# Appendix: Interaction parameter of a solution film from the lattice parameter difference

The mixing enthalpy of a solution film follows from two premises: a bonding enthalpy that depends on the lattice parameter as $-Ka^{-5/2}$, and a lattice parameter that is linear in composition. To leading order in the lattice parameter difference it has the regular-solution form

$$\Delta H(x)=W\,x(1-x),\qquad W=\frac{35}{8}\,\frac{K\,(a_A-a_B)^2}{a_m^{9/2}},\qquad a_m=\frac{a_A+a_B}{2}. \tag{1}$$

The prefactor is 35/8 = 4.375. The derivation below also gives bounds on the full mixing enthalpy, the next two orders, and the effect of $W$ on the gas that is in equilibrium with the film.

## Premises and conventions

**Composition.** The film is a zinc blende solution of $A=\mathrm{InSb}$ and $B=\mathrm{InAs}$. Indium fills one sublattice, and antimony and arsenic share the other. The fraction of InSb formula units is $x$, and that of InAs is $1-x$. All enthalpies and free energies are counted per formula unit, that is, per pair of one indium atom and one group-V atom.

**Stress.** The film is relaxed, so its lattice parameter is the stress-free one and no elastic energy of a misfit with the substrate enters.

**Bonding enthalpy.** Relative to free atoms at rest, the enthalpy of the solid is

$$H(a)=-K\,a^{-5/2},\qquad K>0, \tag{2}$$

with one constant $K$ for both end members and for every solution between them. The unit of $K$ is energy times length to the power 5/2.

**Lattice parameter.** Vegard's law holds:

$$a(x)=x\,a_A+(1-x)\,a_B. \tag{3}$$

**Mixing enthalpy.** Mixing is the reaction in which $x$ units of $A$ and $1-x$ units of $B$ form one unit of solution, so

$$\Delta H(x)=H(a(x))-x\,H(a_A)-(1-x)\,H(a_B). \tag{4}$$

The same atoms stand on both sides of this reaction. The enthalpy of the free atoms, which serves as the zero of $H$, therefore cancels. A positive $\Delta H$ means that mixing absorbs heat.

**Small parameter.** With $\delta=a_A-a_B$, the relative difference is

$$\varepsilon=\frac{\delta}{a_m}.$$

Both lattice parameters are positive, so $|\varepsilon|<2$. "Leading order" refers to the limit $\varepsilon\to0$ at fixed $K$ and $a_m$.

## Step 1: the mixing enthalpy as an integral over the curvature

Write $h(s)=H(a(s))$ for the bonding enthalpy as a function of a composition $s$ between 0 and 1. Since $a(s)$ stays between $a_A$ and $a_B$, it is positive, and $h$ has continuous derivatives of every order. In this notation (4) reads

$$\Delta H(x)=h(x)-x\,h(1)-(1-x)\,h(0).$$

This is the height of the curve $h$ above the chord that joins its end points. To express it through the curvature, integrate by parts on each side of $x$. On the left side,

$$\int_0^x s\,h''(s)\,ds=x\,h'(x)-h(x)+h(0).$$

On the right side,

$$\int_x^1(1-s)\,h''(s)\,ds=-(1-x)\,h'(x)+h(1)-h(x).$$

Multiply the first equation by $1-x$ and the second by $x$, then add them. The terms in $h'(x)$ cancel, and the terms in $h(x)$ add up to $-h(x)$:

$$(1-x)\int_0^x s\,h''\,ds+x\int_x^1(1-s)\,h''\,ds=-h(x)+(1-x)h(0)+x\,h(1).$$

The right-hand side is $-\Delta H(x)$. With the weight

$$g(x,s)=\begin{cases}(1-x)\,s, & s\le x,\\ x\,(1-s), & s\ge x,\end{cases}$$

the result is

$$\Delta H(x)=-\int_0^1 g(x,s)\,h''(s)\,ds. \tag{5}$$

The weight is not negative, and its integral is

$$\int_0^1 g(x,s)\,ds=(1-x)\frac{x^2}{2}+x\,\frac{(1-x)^2}{2}=\frac{x(1-x)}{2}. \tag{6}$$

The product $x(1-x)$ in the regular-solution form originates here.

## Step 2: the curvature of the bonding enthalpy

Differentiating (2) twice gives

$$\frac{dH}{da}=\frac52\,K\,a^{-7/2},\qquad \frac{d^2H}{da^2}=-\frac{35}{4}\,K\,a^{-9/2}.$$

By Vegard's law $da/ds=\delta$ and $d^2a/ds^2=0$. The chain rule then leaves one term:

$$h''(s)=\frac{d^2H}{da^2}\left(\frac{da}{ds}\right)^2+\frac{dH}{da}\,\frac{d^2a}{ds^2}=-\frac{35}{4}\,K\,\delta^2\,a(s)^{-9/2}.$$

Insertion into (5) yields

$$\Delta H(x)=\frac{35}{4}\,K\,\delta^2\int_0^1 g(x,s)\,a(s)^{-9/2}\,ds. \tag{7}$$

No expansion has been made up to this point. Every factor in (7) is non-negative, so for $a_A\ne a_B$ and $0<x<1$ the mixing enthalpy is positive, whichever end member has the larger lattice parameter.

## Step 3: the leading order

The lattice parameter $a(s)$ lies between $a_m(1-|\varepsilon|/2)$ and $a_m(1+|\varepsilon|/2)$. Replacing it in (7) by these two constants and using (6) encloses the integral. With $W$ from (1), for $0<x<1$ and $\varepsilon\neq0$,

$$\left(1+\frac{|\varepsilon|}{2}\right)^{-9/2}\le\;\frac{\Delta H(x)}{W\,x(1-x)}\;\le\left(1-\frac{|\varepsilon|}{2}\right)^{-9/2}. \tag{8}$$

Both bounds tend to 1 as $\varepsilon\to0$, and neither depends on $x$. Hence $\Delta H(x)\to W x(1-x)$ in the sense that the ratio of the two tends to 1 uniformly in composition. This proves (1).

The factor 35/8 is the product of two parts: 35/4 from the second derivative of $a^{-5/2}$, and 1/2 from the integral of the weight.

A second form of $W$ avoids the fractional power of a length. Let

$$E_m=K\,a_m^{-5/2}$$

be the magnitude of the bonding enthalpy at the mean lattice parameter. Then

$$W=\frac{35}{8}\,E_m\,\varepsilon^2. \tag{9}$$

The interaction parameter is thus the bonding enthalpy times the square of the relative lattice parameter difference, times 35/8.

## Step 4: the next two orders

Let $u=x-\tfrac12$. Vegard's law becomes $a(x)=a_m(1+u\varepsilon)$, and (4) becomes

$$\frac{\Delta H}{E_m}=-(1+u\varepsilon)^{-5/2}+x\left(1+\frac{\varepsilon}{2}\right)^{-5/2}+(1-x)\left(1-\frac{\varepsilon}{2}\right)^{-5/2}. \tag{10}$$

The binomial series, which converges for $|z|<1$, is

$$(1+z)^{-5/2}=1-\frac52z+\frac{35}{8}z^2-\frac{105}{16}z^3+\frac{1155}{128}z^4-\dots$$

It applies to all three terms because $|u\varepsilon|\le|\varepsilon|/2<1$. Collect powers of $\varepsilon$:

- Order 0: $-1+x+(1-x)=0$.
- Order 1: the bracket is $-u+\tfrac{x}{2}-\tfrac{1-x}{2}=-u+u=0$.
- Order 2: the bracket is $-u^2+\tfrac14=x(1-x)$.
- Order 3: the bracket is $-u^3+\tfrac{u}{4}=u\,x(1-x)$.
- Order 4: the bracket is $-u^4+\tfrac1{16}=x(1-x)\left(\tfrac14+u^2\right)$.

Multiplying each bracket by its binomial coefficient and dividing by the second-order term gives

$$\Delta H=W\,x(1-x)\left[1-\frac32\,\varepsilon u+\frac{33}{16}\,\varepsilon^2\left(\frac14+u^2\right)+O(\varepsilon^3)\right]. \tag{11}$$

The second-order term reproduces (1) by a route that does not use the integral (7). The first correction is odd in $u$. It raises the mixing enthalpy on the side of the end member with the smaller lattice parameter and lowers it on the other side. At $x=\tfrac12$ it vanishes, and the relative correction there starts with $\tfrac{33}{64}\varepsilon^2$.

## Step 5: what each premise contributes

**The exponent.** Replace (2) by $H=-K_n a^{-n}$ with $n>0$. The second derivative is then $-n(n+1)K_n a^{-n-2}$, and the same steps give

$$W_n=\frac{n(n+1)}{2}\,\frac{K_n\,\delta^2}{a_m^{\,n+2}}.$$

For $n=\tfrac52$ the prefactor is $\tfrac12\cdot\tfrac52\cdot\tfrac72=\tfrac{35}{8}$.

**Vegard's law.** Let the lattice parameter have a bowing term,

$$a(x)=x\,a_A+(1-x)\,a_B+b\,x(1-x),\qquad b=\beta\,\varepsilon^2a_m,$$

with a fixed number $\beta$. The added length changes $H$ to leading order by $(dH/da)\,b\,x(1-x)$, taken at $a_m$. With $dH/da=\tfrac52E_m/a_m$ the interaction parameter becomes

$$W_\beta=\left(\frac{35}{8}+\frac52\,\beta\right)E_m\,\varepsilon^2.$$

A bowing of second order in $\varepsilon$ therefore enters $W$ at the same order as the lattice parameter difference itself. Setting $\beta=0$, as Vegard's law requires, recovers (9).

## Step 6: free energy of the film

Two further premises lead from the enthalpy to equilibria. Antimony and arsenic are distributed at random on their sublattice, and mixing has no entropy other than that of this distribution. For $N$ sites with $N_A=xN$ antimony atoms and $N_B=(1-x)N$ arsenic atoms there are $N!/(N_A!\,N_B!)$ arrangements. Stirling's formula for large $N$ turns the logarithm of this number into the entropy of mixing, and the free energy of mixing per formula unit is

$$\Delta G(x)=W\,x(1-x)+k_BT\,[x\ln x+(1-x)\ln(1-x)]. \tag{12}$$

Here and below the mixing enthalpy is taken in its leading-order form.

The chemical potential of a component is the derivative of $N\,G(x)$ with respect to its number of formula units, where $G$ is $\Delta G$ plus the contribution $xG_A^\circ+(1-x)G_B^\circ$ of the pure end members. From $\partial x/\partial N_A=(1-x)/N$ and $\partial x/\partial N_B=-x/N$ it follows that

$$\mu_A=G+(1-x)\,G',\qquad \mu_B=G-x\,G'.$$

For the enthalpy term, $G'$ contributes $W(1-2x)$. The two potentials are

$$\mu_A=G_A^\circ+k_BT\ln x+W(1-x)^2,\qquad \mu_B=G_B^\circ+k_BT\ln(1-x)+W x^2. \tag{13}$$

The second derivative of (12) decides on stability against separation into two relaxed solutions:

$$\Delta G''(x)=\frac{k_BT}{x(1-x)}-2W.$$

The first term is smallest at $x=\tfrac12$, where it equals $4k_BT$. The curvature is therefore positive at every composition if $T$ exceeds

$$T_c=\frac{W}{2k_B}. \tag{14}$$

Above $T_c$ the free energy is convex, and a single solution is stable at every composition. Below $T_c$ the curvature is negative around $x=\tfrac12$, and a film of that composition lowers its free energy by separating.

## Step 7: the gas in equilibrium with the film

Let the gas contain $\mathrm{As_4}$ and $\mathrm{Sb_4}$ as ideal gases. The film exchanges group-V atoms with it at fixed temperature and total pressure:

$$\mathrm{InAs(film)}+\tfrac14\,\mathrm{Sb_4(g)}\rightleftharpoons\mathrm{InSb(film)}+\tfrac14\,\mathrm{As_4(g)}.$$

At equilibrium the chemical potentials on the two sides are equal. Each gas contributes $\mu^\circ+k_BT\ln(p/p^\circ)$, with the same reference pressure $p^\circ$ for both. Let $\Delta G^\circ$ be the standard free energy of the exchange between the pure solids and the gases at $p^\circ$. The difference of the two potentials in (13) contains $(1-x)^2-x^2=1-2x$, so

$$\frac{k_BT}{4}\ln\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}=\Delta G^\circ+k_BT\ln\frac{x}{1-x}+W(1-2x).$$

Solved for the pressure ratio, this is

$$\frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}=\left(\frac{x}{1-x}\right)^4\exp\frac{4\,\Delta G^\circ}{k_BT}\;\exp\frac{4W(1-2x)}{k_BT}. \tag{15}$$

The last exponential is the factor by which the interaction changes the required pressure ratio relative to an ideal solution with $W=0$ and the same $\Delta G^\circ$. Since $W>0$, it exceeds 1 for $x<\tfrac12$: an arsenic-rich film needs a gas richer in antimony than an ideal solution would.

The logarithm of (15) has the derivative $4\,\Delta G''(x)/(k_BT)$ with respect to $x$. Above $T_c$ the pressure ratio therefore rises steadily with $x$, and each ratio fixes one film composition.

## Numerical illustration: a model film of the InAs–InSb kind

The model film has the sublattice occupation described above. Its three parameters are assumed: a lattice parameter $a_A$ of 6.5 Å for the antimonide, a lattice parameter $a_B$ of 6.1 Å for the arsenide, and a bonding enthalpy $E_m$ of 5 eV per formula unit at the mean lattice parameter. The temperature is set to 700 K. The results belong to this model and are not measured properties of InAs–InSb films.

The mean lattice parameter is 6.30 Å, and the relative difference is $\varepsilon$ = 0.0635. Equation (9) gives

$W$ = 88.2 meV per formula unit.

The table compares the leading order $Wx(1-x)$ with the full expression (10), both per formula unit.

| $x$ | $Wx(1-x)$ (meV) | full $\Delta H$ (meV) | full / leading |
|---|---|---|---|
| 1/4 | 16.53 | 16.97 | 1.026 |
| 1/2 | 22.05 | 22.09 | 1.002 |
| 3/4 | 16.53 | 16.18 | 0.9787 |

The bounds (8) for this $\varepsilon$ are 0.8688 and 1.156, and the three ratios lie between them. The ratio is above 1 at $x=\tfrac14$ and below 1 at $x=\tfrac34$, as the odd term in (11) requires for $a_A>a_B$.

How far does the full mixing enthalpy depart from the regular-solution form between the tabulated compositions? The plot shows the ratio of (10) to $Wx(1-x)$ against $x$, with the lattice parameters fixed at $a_A$ = 6.5 Å and $a_B$ = 6.1 Å, together with the bounds (8). The ratio falls steadily from above 1 in arsenic-rich films to below 1 in antimony-rich ones, and it stays well inside the bounds.

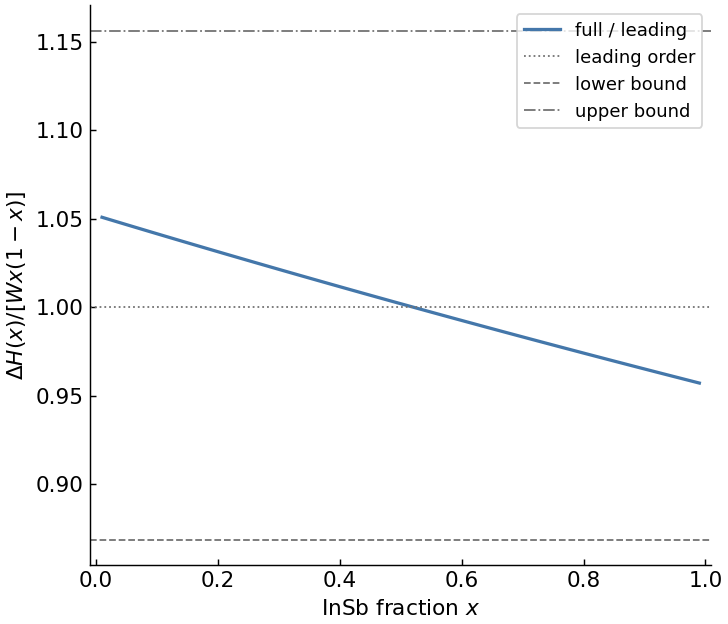

From (14) the critical temperature of the model is 512 K. It lies below the chosen temperature, so the model film is stable as a single solution at every composition. For a film with $x=\tfrac14$, the last exponential in (15) equals 18.6. The gas must therefore have a ratio $p_{\mathrm{Sb_4}}/p_{\mathrm{As_4}}$ larger by this factor than the one an ideal solution of the same composition would require.